Student: My model is a harmonic O–H stretch of a water molecule on a gate oxide, with an assumed wavenumber ν̃ = 3700 cm⁻¹. With c the speed of light, its angular frequency is ω = 2πcν̃ and its period is T = 2π/ω = 9.02 fs. Why shouldn't any time step h below T do?

Lecturer: Start with dimensions. Take ẍ = −ω²x, a fixed step and arithmetic without rounding. The parameters are ω, h, the mass and the amplitude. Nothing cancels the unit of mass or of length, so one dimensionless group remains, z = ωh. Stability and the ratio of the numerical frequency W to ω depend on z alone.

Student: That doesn't locate the limit.

Lecturer: For that, write out velocity Verlet. With u = ẋ/ω, its half kick, drift and half kick are

u′ = uₙ − (z/2)xₙ,  xₙ₊₁ = xₙ + zu′,  uₙ₊₁ = u′ − (z/2)xₙ₊₁.

Eliminating u′ gives

xₙ₊₁ = (1 − z²/2)xₙ + zuₙ,
uₙ₊₁ = −z(1 − z²/4)xₙ + (1 − z²/2)uₙ.

This map has determinant 1 and trace 2 − z², so its eigenvalues obey

λ² − (2 − z²)λ + 1 = 0.

Call it stable if every initial condition stays bounded. For 0 < z < 2 the roots are distinct and lie on the unit circle. Write λ = exp(±iWh), choosing 0 < Wh < π. Then cos(Wh) = 1 − z²/2, or

sin(Wh/2) = ωh/2.

Student: At z = 2 the roots still have modulus 1. Isn't that stable?

Lecturer: They merge at −1, and the map gives xₙ = (−1)ⁿ(x₀ − 2nu₀), which grows linearly unless u₀ = 0. For z > 2 the roots are real and distinct with product 1, so one exceeds 1 in modulus. Stability therefore requires

ωh < 2, that is, h < T/π.

Your limit is 2.87 fs.

Student: Then well below it I should get the right frequency.

Lecturer: You get a blue shift, because arcsin y > y for 0 < y < 1. Expanding at small z,

W/ω = (2/z) arcsin(z/2) = 1 + z²/24 + 3z⁴/640 + …

The quartic term is 9z²/80 times the quadratic one and reaches a tenth of it at z = 0.943. The wavenumber shift is Δν̃ = ν̃(W/ω − 1), so at leading order it scales as ω³h².

Student: But if the energy doesn't drift, how can the trajectory be wrong?

Lecturer: Those are separate questions. Substitution shows that the map conserves

Q = u² + (1 − z²/4)x².

The energy is proportional to u² + x², which for z < 2 lies between Q and Q/(1 − z²/4). The ratio of highest to lowest energy is thus at most

B = 1/(1 − z²/4) = 1 + z²/4 + …

for a run of any length. The phase error (W − ω)t, however, grows with the elapsed time t. It reaches one radian at

t₁ = 1/(W − ω) = [24/(ωz²)](1 − 9z²/80 + …).

That is the crossover in run length: for t ≪ t₁ the computed oscillation keeps in phase with the true one.

Student: Give me numbers for my two steps.

Lecturer: For h = 0.5 fs, z = 0.348. The shift is 19.0 cm⁻¹, against 18.7 cm⁻¹ from the quadratic term. Also B = 1.031 and t₁ = 280 fs.

For h = 1 fs, z = 0.697. The shift is 79.3 cm⁻¹, against 74.9 cm⁻¹, with B = 1.138 and t₁ = 66.9 fs.

Doubling the step multiplies the shift by 4.18, more than the 4 of the quadratic law.

Student: Does the shift diverge at the stability limit, then?

Lecturer: No. Put z = 2 − δ with small δ > 0. Then cos[(π − Wh)/2] = 1 − δ/2, which gives

Wh = π − 2√δ (1 + δ/24 + …).

So W/ω tends to π/2, with two steps per numerical cycle. The energy bound does diverge: B = (1/δ)(1 + δ/4 + …). It has already reached 2 at z = √2, with four steps per cycle, and we can take that as the crossover to large energy oscillations.

Student: Surely a slight overshoot of the limit is harmless.

Lecturer: Above it, write λ = −exp(±κ) with κ > 0. The eigenvalue equation becomes cosh(κ/2) = z/2. The growing component changes sign and gains a factor exp(κ) at each step. For z = 2 + δ,

κ = 2√δ (1 − δ/24 + …),

so growth sets in with infinite slope. At h = 3 fs the factor is already 1.82 per step. For z ≫ 2, the relation exp(κ) + exp(−κ) = z² − 2 gives

exp(κ) = z² − 2 − 1/z² + …

Student: So which limit should set my step, stability or accuracy?

Lecturer: Choose a tolerance ε for the relative shift. W/ω rises monotonically from 1 to π/2, so accuracy is the tighter condition whenever ε < π/2 − 1. For small ε the largest step is h ≈ √(24ε)/ω, a fraction √(6ε) of the stability limit. With ε = 0.01 this estimate gives 0.703 fs, and solving the arcsine relation gives 0.694 fs. Both of your steps are stable, but 0.5 fs meets that tolerance and 1 fs misses it.

The relative shift $W/\omega - 1$ is plotted here against the step $h$ on logarithmic axes, for ν̃ = 3700 cm⁻¹ and up to the stability limit of 2.87 fs. It crosses the tolerance ε = 0.01 between your two steps, where the quadratic term $z^2/24$ still describes it well. Closer to the limit it rises above that term and ends at the finite value π/2 − 1.

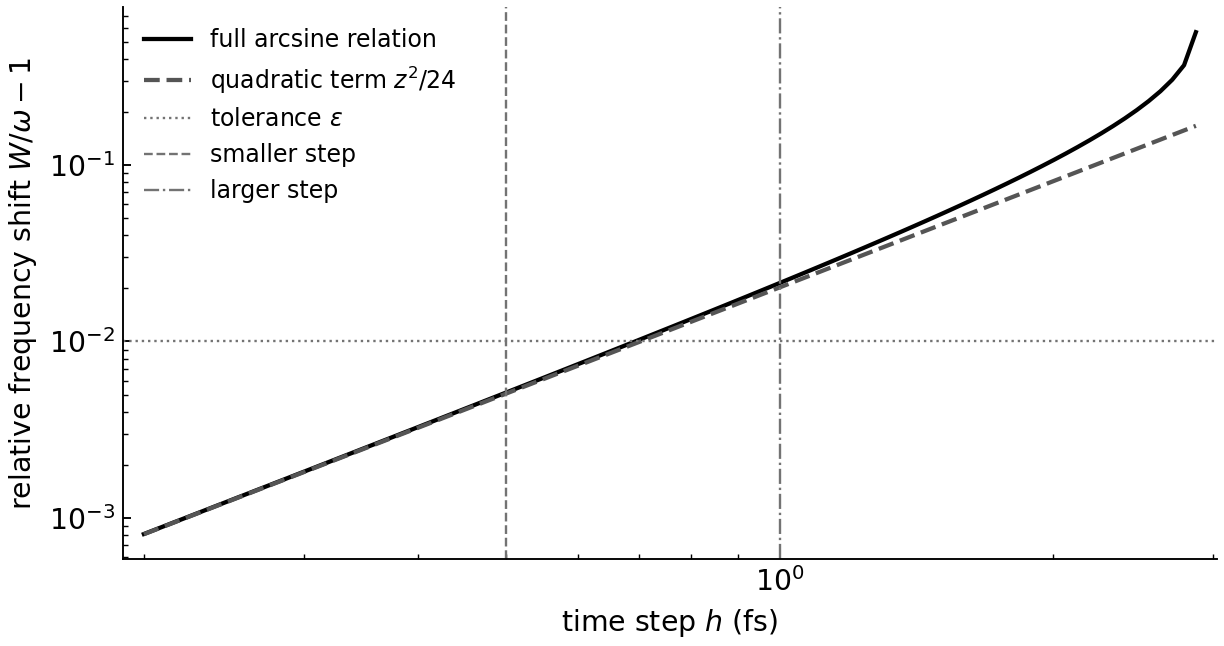

